# Appendix: Stability and phase error of Crank–Nicolson beam propagation

## 1. Premises and conventions

The field is a scalar $E(x,z)$ with time factor $e^{-i\omega t}$, so that $e^{+i\beta z}$ with $\beta>0$ travels towards $+z$. The refractive index $n(x)$ is real and independent of $z$. With the vacuum wavenumber $k=2\pi/\lambda$, the field obeys the Helmholtz equation

$$\partial_x^2E+\partial_z^2E+k^2n^2(x)E=0.\tag{1}$$

Choose a real reference index $n_0>0$, set $\beta_0=kn_0$, and write $E=\psi(x,z)\,e^{i\beta_0z}$. Since

$$\partial_z^2E=\left(\partial_z^2\psi+2i\beta_0\,\partial_z\psi-\beta_0^2\psi\right)e^{i\beta_0z},$$

equation (1) becomes

$$\partial_z^2\psi+2i\beta_0\,\partial_z\psi+\partial_x^2\psi+k^2\left(n^2-n_0^2\right)\psi=0.$$

The paraxial premise is that the term $\partial_z^2\psi$ is dropped. Division by $2i\beta_0$ then gives

$$\partial_z\psi=iA\psi,\qquad A=\frac{1}{2\beta_0}\left[\partial_x^2+k^2\left(n^2(x)-n_0^2\right)\right].\tag{2}$$

All errors below are measured against the solution of (2).

The transverse coordinate is represented by finitely many amplitudes. On a uniform grid of spacing $\Delta$, with $\psi=0$ at the two points that bound the grid, the central second difference turns $A$ into a matrix with the elements

$$A_{jj}=\frac{1}{2\beta_0}\left[-\frac{2}{\Delta^2}+k^2\left(n_j^2-n_0^2\right)\right],\qquad A_{j,j\pm1}=\frac{1}{2\beta_0\Delta^2}.$$

This matrix is real and symmetric, hence Hermitian: $A^\dagger=A$. Sections 2 to 6 use this property and no other detail of $A$. They therefore apply equally when the amplitudes are the coefficients of finitely many orthonormal eigenfunctions of $A$.

By the spectral theorem a Hermitian matrix has real eigenvalues $a_m$ and an orthonormal set of eigenvectors $u_m$. If $\psi(0)=\sum_mc_mu_m$, the solution of (2) is

$$\psi(z)=\sum_mc_m\,e^{ia_mz}u_m.\tag{3}$$

The eigenvalue $a_m$ is thus the phase rate of mode $m$ relative to $\beta_0$. The norm is $\|\psi\|^2=\psi^\dagger\psi=\sum_m|c_m|^2$, and it is called the power here.

## 2. The Crank–Nicolson step

Let $h>0$ be the longitudinal step, and let $\psi^{(j)}$ be the computed field at $z=jh$. Integration of (2) over one step gives

$$\psi(z+h)-\psi(z)=iA\int_z^{z+h}\psi(z')\,dz'.$$

The scheme replaces the integral by the trapezoidal rule, $\tfrac h2\left[\psi^{(j)}+\psi^{(j+1)}\right]$. Collecting the new field on the left yields

$$\left(1-\tfrac{ih}{2}A\right)\psi^{(j+1)}=\left(1+\tfrac{ih}{2}A\right)\psi^{(j)}.\tag{4}$$

The matrix on the left has the eigenvalues $1-iha_m/2$. Their real part is 1, so none of them vanishes and the matrix is invertible for every $h$. Each step therefore has one solution, $\psi^{(j+1)}=U\psi^{(j)}$, with

$$U=\left(1-\tfrac{ih}{2}A\right)^{-1}\left(1+\tfrac{ih}{2}A\right).\tag{5}$$

Applied to an eigenvector, both factors of $U$ reduce to numbers:

$$Uu_m=g_mu_m,\qquad g_m=\frac{1+ia_mh/2}{1-ia_mh/2}.\tag{6}$$

The scheme keeps the eigenvectors of $A$ and transfers no amplitude between them. Its whole error lies in the factors $g_m$, which stand in place of $e^{ia_mh}$.

## 3. Stability for every step length

Because $a_m$ and $h$ are real, the numerator and denominator of $g_m$ are complex conjugates and have equal moduli. Hence

$$|g_m|^2=\frac{1+a_m^2h^2/4}{1+a_m^2h^2/4}=1.\tag{7}$$

The same result follows for the matrix without reference to its eigenvectors. Put $B_\pm=1\pm ihA/2$. Then $B_\pm^\dagger=B_\mp$, and $B_+$, $B_-$ and their inverses commute, since all are functions of $A$. Therefore

$$U^\dagger U=B_-B_+^{-1}B_-^{-1}B_+=B_-B_-^{-1}B_+^{-1}B_+=1.\tag{8}$$

So $U$ is unitary, and $\|\psi^{(j)}\|=\|\psi^{(0)}\|$ for every $j$ and every $h$.

Unitarity also limits the growth of disturbances. Suppose that each computed step carries an additive disturbance $e_j$, so that $\tilde\psi^{(j+1)}=U\tilde\psi^{(j)}+e_j$, starting from the same launch field. The deviation $d_j=\tilde\psi^{(j)}-\psi^{(j)}$ obeys $d_{j+1}=Ud_j+e_j$ with $d_0=0$. The triangle inequality and $\|Ud_j\|=\|d_j\|$ give

$$\|d_N\|\le\sum_{j=0}^{N-1}\|e_j\|.$$

Disturbances can add, but the propagation does not amplify them.

## 4. Phase of one mode

Set $x_m=a_mh/2$. The number $1+ix_m$ has a positive real part, so its polar form is

$$1+ix_m=\sqrt{1+x_m^2}\;e^{i\arctan x_m},$$

with the principal value of the arctangent. The denominator of (6) is the complex conjugate. Division cancels the moduli and adds the phases:

$$g_m=e^{i\theta_m},\qquad\theta_m=2\arctan\frac{a_mh}{2}.\tag{9}$$

A phase is defined up to multiples of $2\pi$. The branch in (9) is the one that is continuous in $h$ and tends to zero as $h\to0$. The numerical phase rate is $\theta_m/h$, and its error is

$$\varepsilon_m=\frac{\theta_m}{h}-a_m=\frac2h\left(\arctan x_m-x_m\right).\tag{10}$$

Equation (9) confines $\theta_m$ to the interval between $-\pi$ and $\pi$, whereas $a_mh$ is unbounded as $h$ grows. Stability for every $h$ thus carries no guarantee of a correct phase.

## 5. Leading error and two-sided bound

For $|x|<1$ the arctangent has the series $\arctan x=x-x^3/3+x^5/5-\dots$. Inserting it in (10) gives

$$\varepsilon_m=\frac2h\left(-\frac{a_m^3h^3}{24}+\frac{a_m^5h^5}{160}-\dots\right)=-\frac{a_m^3h^2}{12}+\frac{a_m^5h^4}{80}-\dots\tag{11}$$

The leading error of the phase rate is $-a_m^3h^2/12$. It is of second order in the step and of third order in the eigenvalue, and its sign is opposite to that of $a_m$.

A bound that needs no series follows from

$$x-\arctan x=\int_0^x\frac{t^2}{1+t^2}\,dt.\tag{12}$$

To verify (12), note that both sides vanish at $x=0$ and have the derivative $x^2/(1+x^2)$. For $0\le t\le x$ the denominator lies between 1 and $1+x^2$. The integral therefore lies between $x^3/[3(1+x^2)]$ and $x^3/3$. Both sides of (12) are odd in $x$, so the same limits hold for the magnitudes at negative $x$. With (10),

$$\frac{|a_m|^3h^2}{12}\,\frac{1}{1+a_m^2h^2/4}\;\le\;|\varepsilon_m|\;\le\;\frac{|a_m|^3h^2}{12}.\tag{13}$$

The leading term is thus an upper bound on the magnitude of the error for every $h$. Since the integrand in (12) is not negative, $|\varepsilon_m|$ at fixed $h$ also grows with $|a_m|$.

## 6. Error of the propagated field

After $N$ steps the distance is $L=Nh$, and mode $m$ has gathered the phase error $\delta_m=\varepsilon_mL$. Let the launch field have unit power, and let $p_m=|c_m|^2$, so that $\sum_mp_m=1$. Since $|e^{i\delta}-1|=2|\sin(\delta/2)|\le|\delta|$, the computed field differs from (3) by

$$\left\|\psi^{(N)}-\psi(L)\right\|=\left[\sum_mp_m\,4\sin^2\frac{\delta_m}{2}\right]^{1/2}\le\max_m|\delta_m|\le\frac{Lh^2}{12}\max_m|a_m|^3.\tag{14}$$

At fixed $L$ and a fixed set of modes, the field converges with the second power of the step.

A phase common to all modes does not alter the intensity. A measure that ignores it is the squared overlap

$$F=\left|\psi(L)^\dagger\psi^{(N)}\right|^2=\left|\sum_mp_me^{i\delta_m}\right|^2=\sum_{m,l}p_mp_l\cos(\delta_m-\delta_l).\tag{15}$$

With $\cos y\ge1-y^2/2$ and $\sum_mp_m=1$,

$$F\ge1-\frac12\sum_{m,l}p_mp_l(\delta_m-\delta_l)^2=1-V,\qquad V=\sum_mp_m\delta_m^2-\Big(\sum_mp_m\delta_m\Big)^2.\tag{16}$$

The loss of overlap is bounded by the variance $V$ of the phase errors over the modal powers.

**Removal of a common phase rate.** Let $s$ be a real constant and write $\psi=e^{isz}\chi$. Equation (2) becomes $\partial_z\chi=i(A-s)\chi$. The matrix $A-s$ is Hermitian and has the same eigenvectors, so every result above holds for $\chi$ with $a_m$ replaced by $a_m-s$. Multiplication by $e^{isL}$ at the end restores $\psi$ without further error.

Let the excited eigenvalues extend from $a_{\min}$ to $a_{\max}$, with both ends included. The triangle inequality gives

$$a_{\max}-a_{\min}\le|a_{\max}-s|+|a_{\min}-s|,$$

so the larger of the two distances is at least half the width. The midpoint attains this value:

$$s=\tfrac12(a_{\min}+a_{\max}),\qquad\max_m|\varepsilon_m|\le\frac{(a_{\max}-a_{\min})^3h^2}{96}.\tag{17}$$

Because $|\varepsilon_m|$ grows with $|a_m-s|$, this choice minimises the largest phase-rate error at a given step.

## 7. Illustration: a nitride multimode interference splitter

**Model.** Consider a model of a silicon nitride one-to-two splitter. The multimode section has width $W=$ 10 µm, the vacuum wavelength is 1.55 µm, and the step is $h=$ 1 µm. The vertical structure is replaced by an assumed uniform effective index $n=$ 1.86. The field is assumed to vanish at the side walls $x=\pm W/2$. The reference index is $n_0=n$, so $A=\partial_x^2/(2\beta_0)$.

A launch field that is even in $x$ excites the even eigenfunctions

$$u_m=\sqrt{\frac2W}\cos\frac{m\pi x}{W},\qquad m=1,3,5,\dots$$

They vanish at the walls because $\cos(m\pi/2)=0$ for odd $m$. Two derivatives give

$$a_m=-m^2\kappa,\qquad\kappa=\frac{\pi^2}{2\beta_0W^2}=\frac{\pi\lambda}{4nW^2}.\tag{18}$$

**Length of the splitter.** Put $m=2q+1$, so that $m^2-1=4q(q+1)$. Choose the length by $\kappa L=\pi/8$, which means

$$L=\frac{nW^2}{2\lambda}.\tag{19}$$

Relative to the fundamental mode, mode $m$ then gains the factor

$$e^{i(a_m-a_1)L}=e^{-i\pi q(q+1)/2}=\sqrt2\cos\frac{m\pi}{4}.$$

The last equality holds because both sides take the values $+1,-1,-1,+1$ for $q=0,1,2,3$ and repeat with period 4 in $q$. The sum rule for cosines gives

$$u_m\!\left(x-\tfrac W4\right)+u_m\!\left(x+\tfrac W4\right)=2\cos\frac{m\pi}{4}\,u_m(x).$$

With $f(x)=\sum_mc_mu_m(x)$, continued beyond the walls by the same cosine sum, the field at $L$ is

$$\psi(x,L)=\frac{e^{ia_1L}}{\sqrt2}\left[f\!\left(x-\tfrac W4\right)+f\!\left(x+\tfrac W4\right)\right].\tag{20}$$

These are two copies of the launch field, centred at $\pm W/4$. The length is $L=$ 60 µm, which takes 60 steps.

**Phase errors.** The launch field is assumed to consist of the five modes $m=1,3,5,7,9$ with equal positive coefficients, so $p_m=1/5$. The amplitudes are the five modal coefficients, and $A$ is a diagonal matrix. The table lists the phase per step from (2), the phase per step from (9), the accumulated error $\delta_m=\varepsilon_mL$ from (10), and its leading term $-a_m^3h^2L/12$. All entries are in radians.

| $m$ | $a_mh$ | $\theta_m$ | $\delta_m$ | leading term |
|---|---|---|---|---|
| 1 | −0.00654 | −0.00654 | 1.40 × 10⁻⁶ | 1.40 × 10⁻⁶ |
| 3 | −0.0589 | −0.0589 | 0.00102 | 0.00102 |
| 5 | −0.164 | −0.163 | 0.0218 | 0.0219 |
| 7 | −0.321 | −0.318 | 0.162 | 0.165 |
| 9 | −0.530 | −0.518 | 0.715 | 0.745 |

The eigenvalues are negative, so the errors are positive. Mode 9 gathers a larger error than the other four modes together, in line with the factor $m^6$ in the leading term.

**Effect on the two images.** Equation (15) gives $F=$ 0.9276. The computed field therefore misses the two-image field (20) by 7.24 percent in squared overlap, within the bound $V=$ 7.52 percent from (16). The power does not show this error, since by (8) it keeps its launch value. Nor does the division of power between the two halves of the section: the computed field is a sum of even functions, so each half holds one half of the power.

**Effect of the shift.** With $s=(a_1+a_9)/2$ from (17) and the same step, the overlap rises to $F=$ 0.9965, and the loss falls to 0.347 percent.

**Steps for a set tolerance.** Let every modal phase error be required to stay below $\tau=$ 0.1 rad. With $h=L/N$, the upper bound in (13) guarantees this if

$$N\ge\left[\frac{\left(\max_m|a_m-s|\,L\right)^3}{12\,\tau}\right]^{1/2}.\tag{21}$$

For $s=0$ this requires 164 steps, or a step of 0.366 µm. For the midpoint $s$ it requires 57 steps. In this model the step of 1 µm thus meets the tolerance once the common phase rate has been removed.

The plot below shows the largest modal phase error against the step $h$ for $s=0$ and for the midpoint $s$, with the width $W=$ 10 µm, the wavelength 1.55 µm, the index $n=$ 1.86 and the length $L=$ 60 µm held fixed. At small steps both errors fall as $h^2$, and the midpoint curve reaches the tolerance $\tau=$ 0.1 rad at a longer step than the curve for $s=0$. At large steps the error for $s=0$ drops visibly below its leading term, which remains an upper bound.

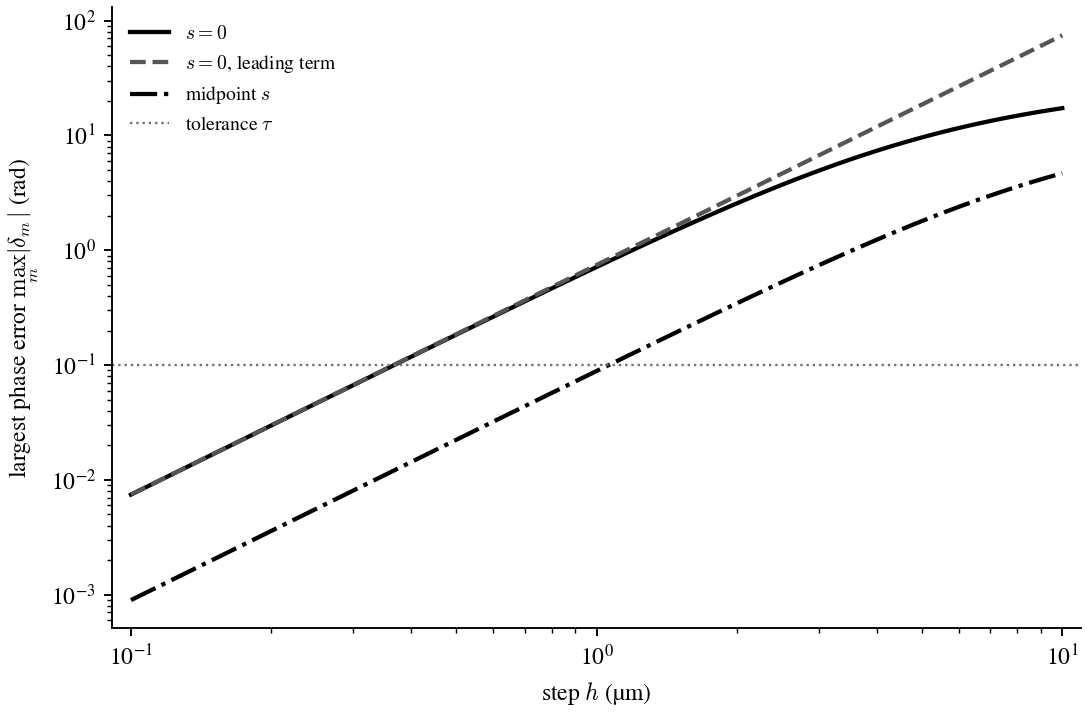

